# Appendix: Diamagnetic and paramagnetic line shapes of $\varepsilon_{xy}$

## 1. Conventions, model and result

The magnetic field $B$ and the light both point along $+z$. Fields vary as $e^{-i\omega t}$, SI units are used, and $e>0$. The medium is a model gate oxide that holds $N$ identical paramagnetic centres per volume. It is symmetric under fourfold rotation about $z$, so $\varepsilon_{yx}=-\varepsilon_{xy}$ and $\varepsilon_{yy}=\varepsilon_{xx}$. The host itself contributes nothing to $\varepsilon_{xy}$.

For the circular unit vectors $\mathbf e_\pm=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ the tensor has the eigenvalues

$$\varepsilon_\pm=\varepsilon_{xx}\pm i\varepsilon_{xy},\qquad \varepsilon_{xy}=-\tfrac{i}{2}(\varepsilon_+-\varepsilon_-).$$

The dipole operators are $d_\pm=(d_x\pm id_y)/\sqrt2$, and a transition $a\to b$ has the strengths $D_\pm=|\langle b|d_\pm|a\rangle|^2$ and the frequency $\omega_{ba}$. Each optical coherence decays as $e^{-\Gamma t}$. This multiplies the response function in time by $e^{-\Gamma t}$, so the damped response at $\omega$ is the undamped one at $w=\omega+i\Gamma$.

Each centre has a ground doublet and an excited doublet, both with $m=\pm\tfrac12$ and Zeeman energies $g_g\mu_BBm$ and $g_e\mu_BBm$. The operator $d_+$ drives $-\tfrac12\to+\tfrac12$, and $d_-$ drives $+\tfrac12\to-\tfrac12$. Both transitions have the strength $D$, which the field leaves unchanged. Their frequencies are $\omega_0\pm\Delta$, with

$$\Delta=\frac{(g_e+g_g)\mu_BB}{2\hbar}.$$

The excited doublet is empty. The ground populations are $p_\mp=(1\pm\eta)/2$, and the Boltzmann distribution gives

$$\eta=\tanh\frac{g_g\mu_BB}{2k_BT}.$$

To first order in $\Delta$ and $\eta$ the result is

$$\varepsilon_{xy}=\frac{iND}{\varepsilon_0\hbar}\left[\frac{2\Delta\,\omega_0w}{(\omega_0^2-w^2)^2}-\frac{\eta\,w}{\omega_0^2-w^2}\right].\tag{1}$$

The first term, from the shifted frequencies, is the diamagnetic one. The second, from the unequal populations, is the paramagnetic one. Two derivations follow.

## 2. Route A: Kubo formula

For the coupling $-\mathbf d\cdot\mathbf E$, the response to first order in the field is

$$\chi_{ij}(\omega)=\frac{iN}{\varepsilon_0\hbar}\int_0^\infty\langle[d_i(t),d_j]\rangle\,e^{iwt}\,dt .$$

Insert energy eigenstates with populations $p_a$. With $X=\langle b|d_x|a\rangle$ and $Y=\langle b|d_y|a\rangle$, the time integral gives

$$\varepsilon_{xy}=\frac{N}{\varepsilon_0\hbar}\sum_{ab}p_a\left[\frac{X^*Y}{\omega_{ba}-w}+\frac{XY^*}{\omega_{ba}+w}\right].$$

By the rotation symmetry $\varepsilon_{xy}=(\varepsilon_{xy}-\varepsilon_{yx})/2$, so the real part of $X^*Y$ drops out of the sum. The imaginary part follows from

$$D_+-D_-=\tfrac12|X+iY|^2-\tfrac12|X-iY|^2=-2\,\mathrm{Im}(X^*Y).$$

Hence

$$\varepsilon_{xy}=-\frac{iN}{\varepsilon_0\hbar}\sum_{ab}p_a(D_+-D_-)\frac{w}{\omega_{ba}^2-w^2}.\tag{2}$$

With the oscillator strengths $f_\pm=2m_e\omega_{ba}D_\pm/(\hbar e^2)$ this reads

$$\varepsilon_{xy}=-\frac{iNe^2}{2\varepsilon_0m_e}\sum_{ab}p_a\frac{(f_+-f_-)\,w}{\omega_{ba}(\omega_{ba}^2-w^2)}.$$

**When the sum vanishes.** Suppose that spin-orbit coupling is absent, that the field acts on $S_z$ alone, and that populations depend on energy alone. The Hamiltonian is then real in the basis of positions and $S_z$, and its eigenfunctions can be chosen real. $X$ and $Y$ are real, $f_+=f_-$ for each transition, and $\varepsilon_{xy}=0$ even if the spins are polarised. A nonzero $\varepsilon_{xy}$ therefore needs spin-orbit coupling, an orbital coupling to the field, or an orbitally polarised population.

**The doublets.** The model has two terms in (2):

$$\varepsilon_{xy}=-\frac{iND}{\varepsilon_0\hbar}\left[\frac{p_-\,w}{(\omega_0+\Delta)^2-w^2}-\frac{p_+\,w}{(\omega_0-\Delta)^2-w^2}\right].\tag{3}$$

Let $G(\Omega)=w/(\Omega^2-w^2)$. The bracket is

$$\tfrac12(1+\eta)G(\omega_0+\Delta)-\tfrac12(1-\eta)G(\omega_0-\Delta)\simeq\eta\,G(\omega_0)+\Delta\,G'(\omega_0),$$

and $G'(\omega_0)=-2\omega_0w/(\omega_0^2-w^2)^2$ turns (3) into (1).

## 3. Route B: absorption and causality

This route calculates the absorbed power and obtains the dispersion from causality.

**Absorption.** Let the field be $\mathrm{Re}(E_0\mathbf e_+e^{-i\omega t})$ with $\omega>0$. The part of the coupling that excites the centre is $-\tfrac12E_0d_+e^{-i\omega t}$, and Fermi's golden rule gives the rate

$$W_{ba}=\frac{\pi E_0^2}{2\hbar^2}D_+\,\delta(\omega_{ba}-\omega).$$

The absorbed power per volume, $N\hbar\omega\sum p_aW_{ba}$, equals the macroscopic loss $\tfrac12\omega\varepsilon_0E_0^2\,\mathrm{Im}\,\varepsilon_+$. The same holds for $\mathbf e_-$ with $D_-$. For the doublets,

$$\mathrm{Im}(\varepsilon_+-\varepsilon_-)=\frac{\pi ND}{\varepsilon_0\hbar}\left[p_-\delta(\omega-\omega_0-\Delta)-p_+\delta(\omega-\omega_0+\Delta)\right].$$

To first order the bracket is $\eta\,\delta(\omega-\omega_0)-\Delta\,\delta'(\omega-\omega_0)$.

**Dispersion.** A real field produces a real polarisation, so $\varepsilon_+(-\omega)=\varepsilon_-(\omega)^*$, and $\mathrm{Im}(\varepsilon_+-\varepsilon_-)$ is even in $\omega$. Causality makes $\varepsilon_+-\varepsilon_-$ analytic in the upper half plane. If it also tends to zero at large $|w|$ there, Cauchy's theorem gives

$$(\varepsilon_+-\varepsilon_-)(w)=\frac1\pi\int_0^\infty\mathrm{Im}(\varepsilon_+-\varepsilon_-)(\omega')\,\frac{2w}{\omega'^2-w^2}\,d\omega'.$$

Integration by parts moves the derivative from $\delta'$ to the kernel and reverses its sign:

$$\varepsilon_+-\varepsilon_-=\frac{ND}{\varepsilon_0\hbar}\left[\frac{2\eta w}{\omega_0^2-w^2}-\frac{4\Delta\omega_0w}{(\omega_0^2-w^2)^2}\right].$$

Multiplication by $-i/2$ gives (1).

**When the absorption difference vanishes.** Under the conditions stated for zero $\varepsilon_{xy}$ in Route A, complex conjugation in the basis of positions and $S_z$ preserves energies and populations. It maps each $d_+$ transition onto a $d_-$ transition of equal strength. The absorption difference is zero at every frequency, and so is its transform.

A spin-down electron excited from an $s$ to a $p$ orbital shows how spin-orbit coupling lifts this cancellation. In units of the strength without spin-orbit coupling, $D_+-D_-$ is $2/3$ for the $J=1/2$ level and $1/3-1=-2/3$ for the $J=3/2$ level. The two contributions cancel when the levels coincide and leave a paramagnetic term when they are split.

## 4. Line shapes and the Verdet constant

For $|\omega_0-w|\ll\omega_0$, equation (1) becomes

$$\varepsilon_{xy}\simeq\frac{iND}{2\varepsilon_0\hbar}\left[\frac{\Delta}{(\omega_0-\omega-i\Gamma)^2}-\frac{\eta}{\omega_0-\omega-i\Gamma}\right].$$

With $x=\omega_0-\omega$, the absorption difference $\mathrm{Im}(\varepsilon_+-\varepsilon_-)=2\,\mathrm{Re}\,\varepsilon_{xy}$ contains $-2\Delta x\Gamma/(x^2+\Gamma^2)^2$ and $+\eta\Gamma/(x^2+\Gamma^2)$. The diamagnetic part changes sign at the line centre, and the paramagnetic part keeps one sign.

The diamagnetic part of the absorption difference, divided by $\Delta/\Gamma$, is compared with the paramagnetic part, divided by $\eta$, both in units of $ND/(\varepsilon_0\hbar\Gamma)$ and plotted against the detuning $(\omega-\omega_0)/\Gamma$. The diamagnetic curve is negative below the line centre and positive above it, and it crosses zero where the paramagnetic curve has its maximum.

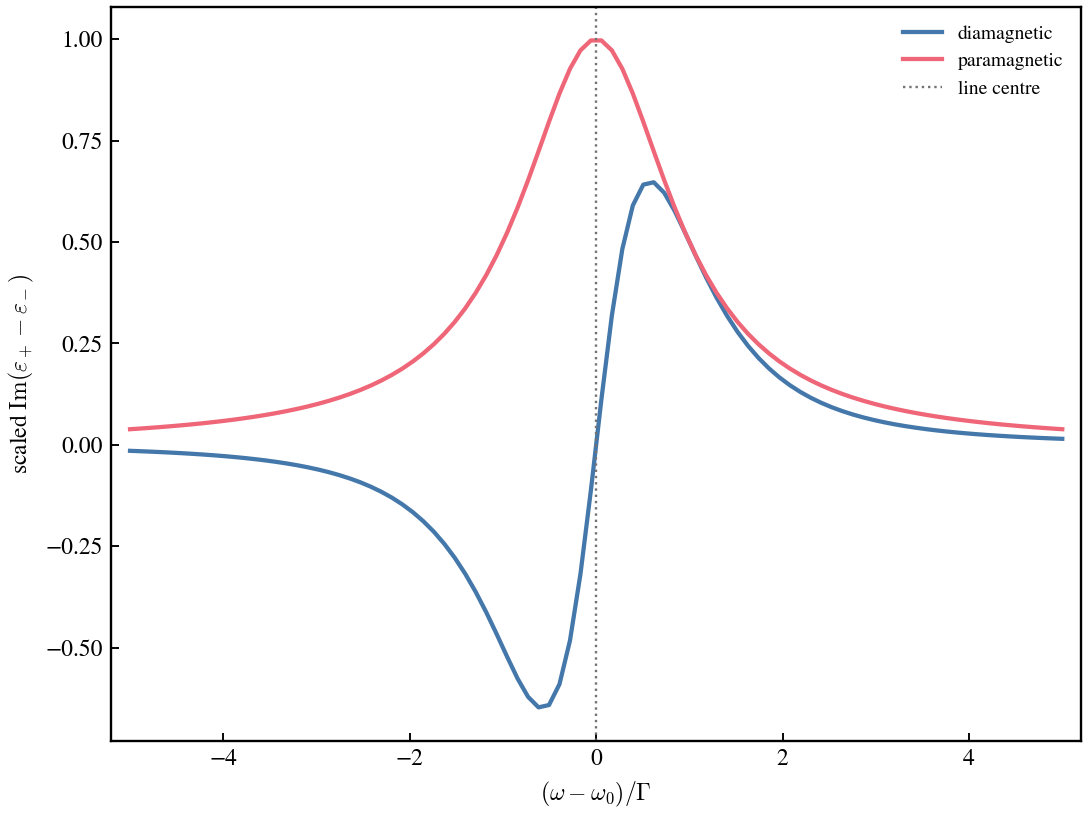

In the far wing, $\Gamma\ll|\omega_0-\omega|$, take a real refractive index $n$ with $|\varepsilon_{xy}|\ll n^2$. Then $n_+-n_-=i\varepsilon_{xy}/n$. Light polarised along $x$ turns by $\theta=-(\omega L/2c)(n_+-n_-)$ over a length $L$, counted positive from $x$ towards $y$. Thus

$$\frac{\theta}{L}=\frac{ND}{2nc\varepsilon_0\hbar}\left[\frac{2\Delta\omega_0\,\omega^2}{(\omega_0^2-\omega^2)^2}-\frac{\eta\,\omega^2}{\omega_0^2-\omega^2}\right].$$

For $g_g\mu_BB\ll k_BT$, $\eta\simeq g_g\mu_BB/(2k_BT)$, and the Verdet constant $V=\theta/(BL)$ is

$$V=V_d\left(1-\frac{T^*}{T}\right),\qquad V_d=\frac{ND\mu_B(g_e+g_g)}{2nc\varepsilon_0\hbar^2}\frac{\omega_0\omega^2}{(\omega_0^2-\omega^2)^2},$$

$$k_BT^*=\frac{g_g\,\hbar(\omega_0^2-\omega^2)}{2(g_e+g_g)\,\omega_0}.$$

The temperature $T^*$ sets the ratio of the two parts. It falls as $\omega$ rises towards $\omega_0$, so the diamagnetic share grows.

For numbers, the model centres have the assumed values $N=$ 10²⁰ cm$^{-3}$, $\hbar\omega_0=$ 5 eV, $n=$ 2, $g_g=$ 2, $g_e=$ 1 and $D=(er)^2$ with $r=$ 0.03 nm. At a photon energy of 2 eV, $T^*$ is 1.62 × 10⁴ K. The parts of $V$, in rad T$^{-1}$ m$^{-1}$, are:

| $T$ (K) | Diamagnetic | Paramagnetic | $V$ |
|---:|---:|---:|---:|
| 300 | 0.0162 | −0.880 | −0.864 |
| 100 | 0.0162 | −2.64 | −2.62 |
| 30 | 0.0162 | −8.80 | −8.78 |

In each row $T<T^*$, so the paramagnetic part is the larger in magnitude and $V$ is negative.

## 5. What each route assumes

**Both routes** assume:

- weak light, electric-dipole coupling, and the macroscopic field acting on each centre;
- independent centres, an empty excited doublet, and equal strengths $D$ unchanged by $B$;
- one decay rate $\Gamma$ for all optical coherences;
- $|\eta|\ll1$ and $\Delta\ll|\omega_0-w|$ for the expansion to first order.

**Route A** also assumes a stationary initial state, diagonal in the energy eigenstates. It obtains absorption and dispersion together from the commutator and needs no separate statement about analyticity.

**Route B** also assumes the conditions of the golden rule: a weak perturbation acting long enough to resolve the transition frequency. It needs causality, a real response to a real field, and the decay of $\varepsilon_+-\varepsilon_-$ at large $|w|$. It needs the absorption difference at all positive frequencies, which the two lines of the model supply.